Second-order energy of an ns² pair: a wrong partial-wave weight and its repair

The first derivation below is wrong. It omits the sum over magnetic quantum numbers and gives partial wave l the weight 1/(2l+1)² in place of 1/(2l+1). The premises are shared by the wrong and the mended derivation.

Premises

We use nonrelativistic theory and atomic units, with energies in hartree (Eh). A spherically symmetric, spin-independent one-electron Hamiltonian has orbitals [P_nl(r)/r] Y_lm and energies e_nl. The radial functions are real, with ∫P_nl² dr = 1. The spherical harmonics are orthonormal and obey Y_lm* = (−1)^m Y_l,−m. Sums over n include any continuum.

Two electrons fill an s orbital a and form a spin singlet. The perturbation is V = 1/r₁₂. The pair energy E(2) is defined as the part of the second-order Rayleigh–Schrödinger shift in which both electrons move to unoccupied orbitals i and j:

E(2) = − Σ_ij |⟨ij|V|aa⟩|² / (e_i + e_j − 2e_a).   (1)

All denominators are taken to be positive. The sum runs over ordered pairs of spatial orbitals. Antisymmetric spatial combinations have no matrix element with |aa⟩, so this sum equals the sum over normalised singlet states, and no further spin factor enters.

With r< and r> the smaller and larger of r₁ and r₂, the multipole expansion is

1/r₁₂ = Σ_k [r<^k / r>^(k+1)] [4π/(2k+1)] Σ_q Y_kq(1) Y_kq*(2).   (2)

Define the radial integrals and their weighted sums over unoccupied orbitals by

R_l(aa; nl n′l) = ∫∫ P_nl(r₁) P_n′l(r₂) [r<^l / r>^(l+1)] P_a(r₁) P_a(r₂) dr₁ dr₂,   (3)

S_l = Σ_nn′ R_l(aa; nl n′l)² / (e_nl + e_n′l − 2e_a).   (4)

The wrong attempt

Take two excited orbitals with m = m′ = 0. The angular part of a is 1/√(4π), so each angular integral over a term of (2) is an orthonormality integral. The first electron requires k = l and q = 0, and the second requires k = l′. The two factors 1/√(4π) cancel the 4π, leaving

⟨nl0, n′l′0|V|aa⟩ = δ_ll′ R_l(aa; nl n′l)/(2l+1).   (5)

Now argue, wrongly, that the initial pair has no angular momentum about the z axis, so that the state with m = m′ = 0 accounts for each choice of n, n′ and l:

Σ_ij → Σ_l Σ_nn′ with m = m′ = 0.   (6, wrong)

Squaring (5) and inserting it in (1) then gives the partial-wave energies

W_l = − S_l/(2l+1)².   (7, wrong)

The symptom

The result (7) violates closure. Remove the denominators from (1) and extend the sum to a complete set of orbitals, occupied ones included. Completeness requires

Σ_ij |⟨ij|V|aa⟩|² = ⟨aa|1/r₁₂²|aa⟩.   (8)

Suppose that the squared elements belonging to n, n′ and l add up to w_l R_l². The weight w_l is purely angular, so it is the same in (1) and (8). Put x = r</r>. Completeness of the radial functions for each l turns the left side of (8) into

∫∫ P_a(r₁)² P_a(r₂)² r>^(−2) [Σ_l w_l x^(2l)] dr₁ dr₂.   (9)

The right side needs no multipole expansion. With μ the cosine of the angle between the two position vectors, r₁₂² = r>²(1 + x² − 2xμ). Since the state |aa⟩ is independent of angles, the right side has the form (9) with the square bracket replaced by

(1/2) ∫ dμ/(1 + x² − 2xμ) = artanh(x)/x = 1 + x²/3 + x⁴/5 + …,   (10)

where μ runs from −1 to 1. The weights of the wrong attempt give instead

Σ_l x^(2l)/(2l+1)² = 1 + x²/9 + x⁴/25 + ….   (11)

At x = 1/2, expression (10) equals 1.099 and (11) equals 1.031. As x → 1, the first diverges logarithmically while the second tends to π²/8. Every term of (11) after the first is too small, and the radial weight in (9) is nonnegative, so the attempt falls short of (8) for any bound s orbital. The leading terms agree: a check confined to l = 0 would miss the slip.

The faulty line

Equation (5) is correct, and the fault lies in (6). Conservation of the z component of angular momentum requires m + m′ = 0, which allows m to take any value from −l to l. Line (6) keeps one of these 2l+1 orthogonal states and discards the other 2l.

The mended derivation

Keep m and m′ general. The two angular integrals are

∫ Y_lm* Y_kq Y_00 dΩ = δ_lk δ_mq /√(4π),

∫ Y_l′m′* Y_kq* Y_00 dΩ = (−1)^q δ_l′k δ_m′,−q /√(4π).

They force l′ = l and select the single multipole k = l. Hence

⟨nlm, n′l′m′|V|aa⟩ = δ_ll′ δ_m′,−m (−1)^m R_l(aa; nl n′l)/(2l+1).   (12)

The denominators in (1) do not depend on m, so the magnetic sum acts on the squared elements alone:

Σ_mm′ |⟨nlm, n′lm′|V|aa⟩|² = (2l+1) R_l²/(2l+1)² = R_l²/(2l+1).

The pair energy is therefore

E(2) = Σ_l E_l,

E_l = − [1/(2l+1)] Σ_nn′ R_l(aa; nl n′l)² / (e_nl + e_n′l − 2e_a).   (13)

Both orders of n and n′ are counted when n ≠ n′. The weight w_l = 1/(2l+1) reproduces (10) term by term, and closure is restored.

Closure requires the square bracket in (9) to equal artanh(x)/x, and the plot compares the two as functions of x for both choices of weight. With w_l = 1/(2l+1), the sums through l = 2 and l = 10 approach the exact curve from below, more partial waves being needed as x nears 1. The wrong series (11) agrees with the exact curve only at x = 0 and stays below π²/8 however many partial waves are kept.

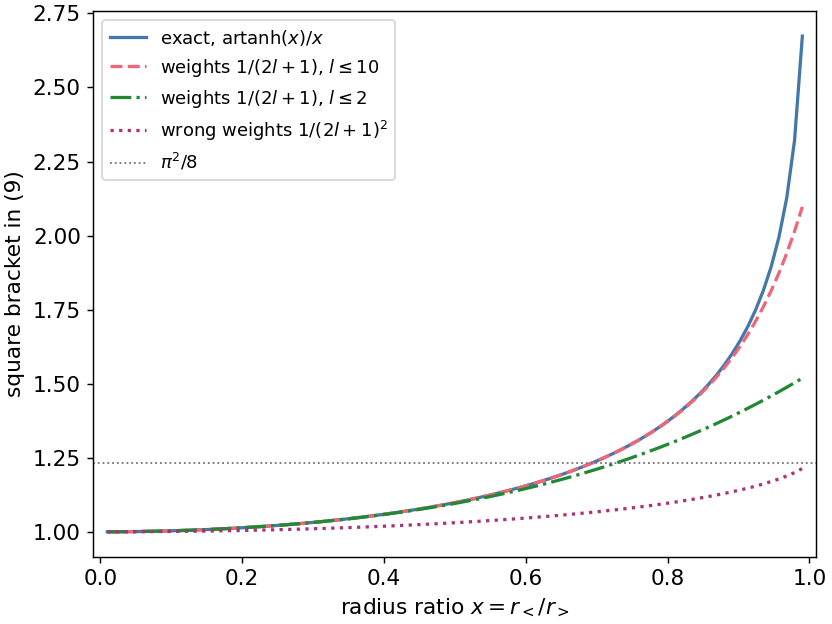

Angular-momentum coupling gives the same weight. The normalised combination with total orbital angular momentum L = 0 is

(2l+1)^(−1/2) Σ_m (−1)^(l−m) |nlm, n′l,−m⟩.

By (12), its matrix element with |aa⟩ is (−1)^l R_l/√(2l+1). One state can thus stand for each n, n′ and l, provided that it is this combination.

Size of the error for Be 2s²

Comparison of (7) with (13) gives, for any radial functions,

W_l = E_l/(2l+1),   W_l − E_l = [2l/(2l+1)] |E_l|.   (14)

The slip leaves the s wave unchanged, loses two thirds of the p wave and loses four fifths of the d wave.

To obtain numbers, model the valence pair of beryllium by hydrogenic orbitals with an assumed effective charge ζ = 2:

P_nl ∝ ρ^(l+1) exp(−ρ/2) L_(n−l−1)^(2l+1)(ρ),   ρ = 2ζr/n.

Here L denotes an associated Laguerre polynomial, and each function is normalised and positive near the origin. The energies are −ζ²/(2n²), except that the 2p level is raised above 2s by an assumed gap Δ = 0.15 Eh. The orbital a is 2s, the 1s shell is filled, and the model's unoccupied orbitals are restricted to 2p, 3s, 3p and 3d. All the following values belong to this model.

In the table D is the denominator in (13). The last two columns are in millihartree (mEh), and the mixed row includes both orders.

Excited pair | l | R_l (Eh) | D (Eh) | Correct term | Wrong term
3s 3s | 0 | 0.0150 | 0.556 | −0.402 | −0.402
2p 2p | 1 | 0.176 | 0.300 | −34.3 | −11.4
2p 3p, 3p 2p | 1 | −0.00198 | 0.428 | −0.00613 | −0.00204
3p 3p | 1 | 0.0170 | 0.556 | −0.173 | −0.0577
3d 3d | 2 | 0.0730 | 0.556 | −1.92 | −0.384

The 2p² term has the largest radial integral and the smallest denominator. It can be checked by diagonalisation. Scale V by λ, write R = R_1(2s2s; 2p2p), and take the state 2s² together with the three 2p² products having m = 1, 0, −1 and m′ = −m. The products lie 2Δ above 2s² and couple to it through −λR/3, λR/3 and −λR/3. The remaining elements of V do not enter the coefficient of λ² and are set to zero. The lowest eigenvalue of this 4 × 4 matrix, measured from the 2s² level, is

ε = Δ − √(Δ² + λ²R²/3) = − λ²R²/(6Δ) + O(λ⁴).

The coefficient of λ² is the 2p² term of (13), whereas (7) gives −R²/(18Δ).

The l = 1 wave sums to E_1 = −34.5 mEh and supplies 93.7% of the correct pair energy. It also supplies 93.6% of the wrong one, so its dominance does not expose the slip. The totals are

E(2) = −36.8 mEh (correct),   Σ_l W_l = −12.3 mEh (wrong).

The wrong value lies too high by 24.5 mEh, or 0.668 eV. Because the p wave dominates, the omitted magnetic sum removes about two thirds of the model's pair energy: the loss is 66.6%.